# How far wire kinetics flatten an off-centre current distribution

Dear colleague,

The assumption I want to examine for your tungsten wire in the gold cell is that the solution touching the wire has one potential all the way round. This is what makes a current distribution "primary". A finite charge-transfer resistance breaks it, and the first correction has a closed form. For a wire much thinner than its gap to the tube, the length that sets its size is the wire radius.

## Premises and signs

The wire is the cathode, with radius $a$. The tube is the anode, with inner radius $b$. Their axes are parallel and a distance $d$ apart, with $0<d<b-a$. Both are long enough for the problem to be two-dimensional, and both metals are equipotentials. The electrolyte has uniform conductivity $\kappa$ and no concentration gradients, so its potential $\phi$ obeys Laplace's equation.

I measure $\phi$ from the value it has beside the wire at zero current. Beside the tube I set $\phi=V>0$, so the anode stays unpolarised throughout. The normal $n$ points from the wire into the solution, and $i=\kappa\,\partial\phi/\partial n$ is the current density entering the wire, counted positive.

The primary assumption is $\phi=0$ on the wire. In its place I put linear kinetics with a constant area-specific polarisation resistance $R_p$:

$$\phi=R_p\,i=\lambda\frac{\partial\phi}{\partial n},\qquad \lambda=\kappa R_p .$$

The primary problem is the case $\lambda=0$.

## Where the assumption enters

Use bipolar coordinates $(\eta,\sigma)$, defined by

$$x=\frac{c\sinh\eta}{\cosh\eta-\cos\sigma},\qquad y=\frac{c\sin\sigma}{\cosh\eta-\cos\sigma}.$$

A curve of constant $\eta>0$ is a circle of radius $c/\sinh\eta$ centred at $x=c\coth\eta$. Let the wire be $\eta=\alpha$ and the tube $\eta=\beta$, with $\alpha>\beta>0$ and $\tau=\alpha-\beta$. Then

$$a=\frac{c}{\sinh\alpha},\qquad b=\frac{c}{\sinh\beta},\qquad d=c(\coth\beta-\coth\alpha).$$

The point of the wire nearest the tube is $\sigma=\pi$, and the farthest is $\sigma=0$.

The map is conformal, so Laplace's equation keeps its form in $\eta$ and $\sigma$. With $\phi=0$ on the wire, the solution depends on $\eta$ alone:

$$\phi_0=V\,\frac{\alpha-\eta}{\tau}.$$

This is the step that uses the assumption. The length element along $\eta$ is $c\,d\eta/(\cosh\eta-\cos\sigma)$, and $n$ points towards smaller $\eta$. The primary current density is therefore

$$i_0=\frac{\kappa V}{c\,\tau}\,(\cosh\alpha-\cos\sigma).$$

Define

$$P=b^2-(a-d)^2,\qquad Q=b^2-(a+d)^2 .$$

The expressions for $a$, $b$ and $d$ give $P=2ad(\cosh\alpha+1)$ and $Q=2ad(\cosh\alpha-1)$. The primary ratio of nearest to farthest current density is then

$$r_0=\frac{\cosh\alpha+1}{\cosh\alpha-1}=\frac{P}{Q}=\frac{b^2-(a-d)^2}{b^2-(a+d)^2}.$$

Since $P-Q=4ad$, the excess over an even distribution is $r_0-1=4ad/Q$.

## The first correction

Write $\phi=\phi_0+\lambda\phi_1+O(\lambda^2)$. At first order the kinetic condition fixes $\phi_1$ on the wire through the primary field, while the tube stays at $V$:

$$\phi_1(\alpha,\sigma)=\frac{V}{c\,\tau}(\cosh\alpha-\cos\sigma),\qquad \phi_1(\beta,\sigma)=0 .$$

The boundary data contain a constant and one cosine, so two terms solve the problem:

$$\phi_1=\frac{V}{c\,\tau}\left[\cosh\alpha\,\frac{\eta-\beta}{\tau}-\cos\sigma\,\frac{\sinh(\eta-\beta)}{\sinh\tau}\right].$$

Its normal derivative on the wire gives

$$i=i_0\left\{1-\frac{\lambda}{c}\left[\frac{\cosh\alpha}{\tau}-\coth\tau\cos\sigma\right]\right\}+O(\lambda^2).$$

The first term in the bracket lowers the current by the same fraction everywhere, so it cancels from the ratio at this order. The second term lowers the near side and raises the far side. Dividing the values at $\sigma=\pi$ and $\sigma=0$ gives

$$r=r_0\left[1-\frac{2\lambda}{c}\coth\tau\right]+O(\lambda^2).$$

To return to measurable lengths, use three identities that follow from the expressions for $a$, $b$ and $d$:

$$a^2+b^2-d^2=2ab\cosh\tau,\qquad cd=ab\sinh\tau,\qquad 4c^2d^2=PQ .$$

They give $\coth\tau/c=2d(a^2+b^2-d^2)/(PQ)$, and hence

$$r=\frac{P}{Q}-\frac{4\lambda d\,(a^2+b^2-d^2)}{Q^2}+O(\lambda^2).$$

The excess shows the meaning more plainly. With the Wagner number $W=\lambda/a=\kappa R_p/a$,

$$\boxed{\,r-1=\frac{4ad}{Q}\,\bigl[1-W S\bigr]+O(W^2),\qquad S=\frac{a^2+b^2-d^2}{Q}=1+\frac{2a(a+d)}{Q}\,}$$

The kinetics remove a fraction $WS$ of the unevenness. As $a\to0$ at fixed $b$ and $d$, $S\to1$, so the fraction approaches $\kappa R_p/a$ and the size of the cell drops out of it.

## Your cell

The wire diameter is 0.1 mm and the cell diameter is 5 mm, so $a$ = 0.0500 mm and $b$ = 2.50 mm. The remaining inputs are assumed parameters of a model cell: a displacement $d$ = 0.5 mm, a conductivity $\kappa$ = 1 S/m and a polarisation resistance $R_p$ = 0.05 Ω cm². The numbers below therefore belong to this model and are not measured properties of a tungsten surface.

The primary formula gives $r_0$ = 1.0168, an excess of 1.68 percent. The kinetic length is $\lambda$ = 5 µm, so $W$ = 0.100, and the geometry factor is $S$ = 1.009. The first correction removes 10.1 percent of the excess. The corrected ratio is 1.0151, with an excess of 1.51 percent. As a change in the ratio itself, the correction is −0.00170.

Had you compared $\lambda$ with the gap between concentric electrodes, you would have found $\lambda/(b-a)$ = 0.00204. That number underestimates the loss of unevenness, because the derivation puts $a$ in the denominator.

The total current behaves differently. Along the wire the length element is $c\,d\sigma/(\cosh\alpha-\cos\sigma)$, so $i_0$ carries equal current in equal steps of $\sigma$. Averaging the correction over $\sigma$ removes the cosine, and at fixed $V$ the total current falls by the fraction

$$\frac{\lambda\cosh\alpha}{c\,\tau}=\frac{W\coth\alpha}{\tau}.$$

Here that is 2.58 percent, less than the fractional loss of unevenness. A small change in cell current at fixed voltage therefore does not establish an equally small change in the excess.

## Keeping every power of $\lambda$

The same coordinates show how far the first correction can be trusted in this cell. Write

$$\phi=V\left[1-A_0(\eta-\beta)-\sum_{m\ge1}A_m\frac{\sinh m(\eta-\beta)}{m\cosh m\tau}\cos m\sigma\right].$$

This satisfies Laplace's equation and the tube condition. Put $\ell=\lambda/c$ and match each cosine in the wire condition:

$$(\tau+\ell\cosh\alpha)A_0-\tfrac{\ell}{2}A_1=1,$$

$$(\tanh\tau+\ell\cosh\alpha)A_1-\ell\left(A_0+\tfrac12A_2\right)=0,$$

$$\left(\frac{\tanh m\tau}{m}+\ell\cosh\alpha\right)A_m-\tfrac{\ell}{2}(A_{m-1}+A_{m+1})=0,\qquad m\ge2 .$$

The current density is proportional to $(\cosh\alpha-\cos\sigma)\sum_m A_m\cos m\sigma$, so

$$r=r_0\,\frac{A_0-A_1+A_2-\cdots}{A_0+A_1+A_2+\cdots}.$$

I solved the equations with $A_m=0$ for $m>3$. Setting $A_3=0$ as well changes the excess in the last row below by less than one thousandth of itself. The table keeps the same geometry and conductivity and uses three assumed values of $R_p$.

| $R_p$ (Ω cm²) | $W$ | Excess, first correction (percent) | Excess, harmonic solution (percent) |
|---|---|---|---|
| 0.01 | 0.0200 | 1.647 | 1.648 |
| 0.05 | 0.100 | 1.512 | 1.527 |
| 0.25 | 0.500 | 0.8329 | 1.117 |

In all three rows the first correction removes more of the excess than the harmonic solution does. For the middle row, which is the model cell above, the harmonic solution removes 9.17 percent of the primary excess, against 10.1 percent from the first correction. For the last row the two figures are 33.5 and 50.5 percent, so there I would use the harmonic equations.

The polarisation resistance $R_p$ runs from 0 to 0.25 Ω cm² in the figure, which shows the excess $r-1$ from the first correction and from the harmonic solution, with $a$ = 0.0500 mm, $b$ = 2.50 mm, $d$ = 0.5 mm and $\kappa$ = 1 S/m held fixed. Both curves leave the primary excess with the same slope, but the first correction continues as a straight line while the harmonic solution bends away above it, so the gap between them widens as $R_p$ grows.

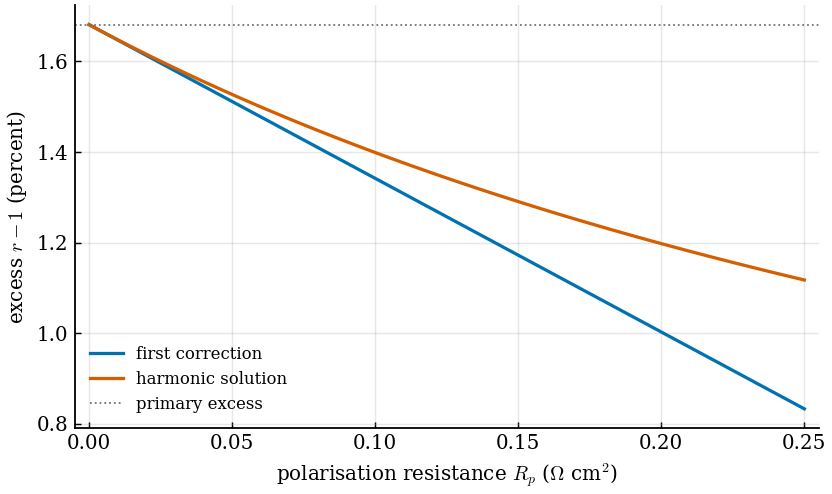

## What this does to an inferred displacement

Suppose you measure the ratio and solve the primary formula for the displacement. With the harmonic ratio of the middle row as the reading, the formula returns 0.458 mm, although the displacement put into the model was 0.5 mm. Neglected kinetics make the wire look better centred than it is.

You can also turn the first correction into a requirement. For the kinetics to remove at most one hundredth of the excess, it asks for

$$R_p\le\frac{a}{100\,\kappa S},$$

which is 0.00495 Ω cm² for this geometry and conductivity. Halving the wire radius at fixed $b$, $d$ and $\kappa$ lowers the permitted $R_p$ to 0.00249 Ω cm². Here the wire of half the radius thus needs faster kinetics to meet the same first-order tolerance.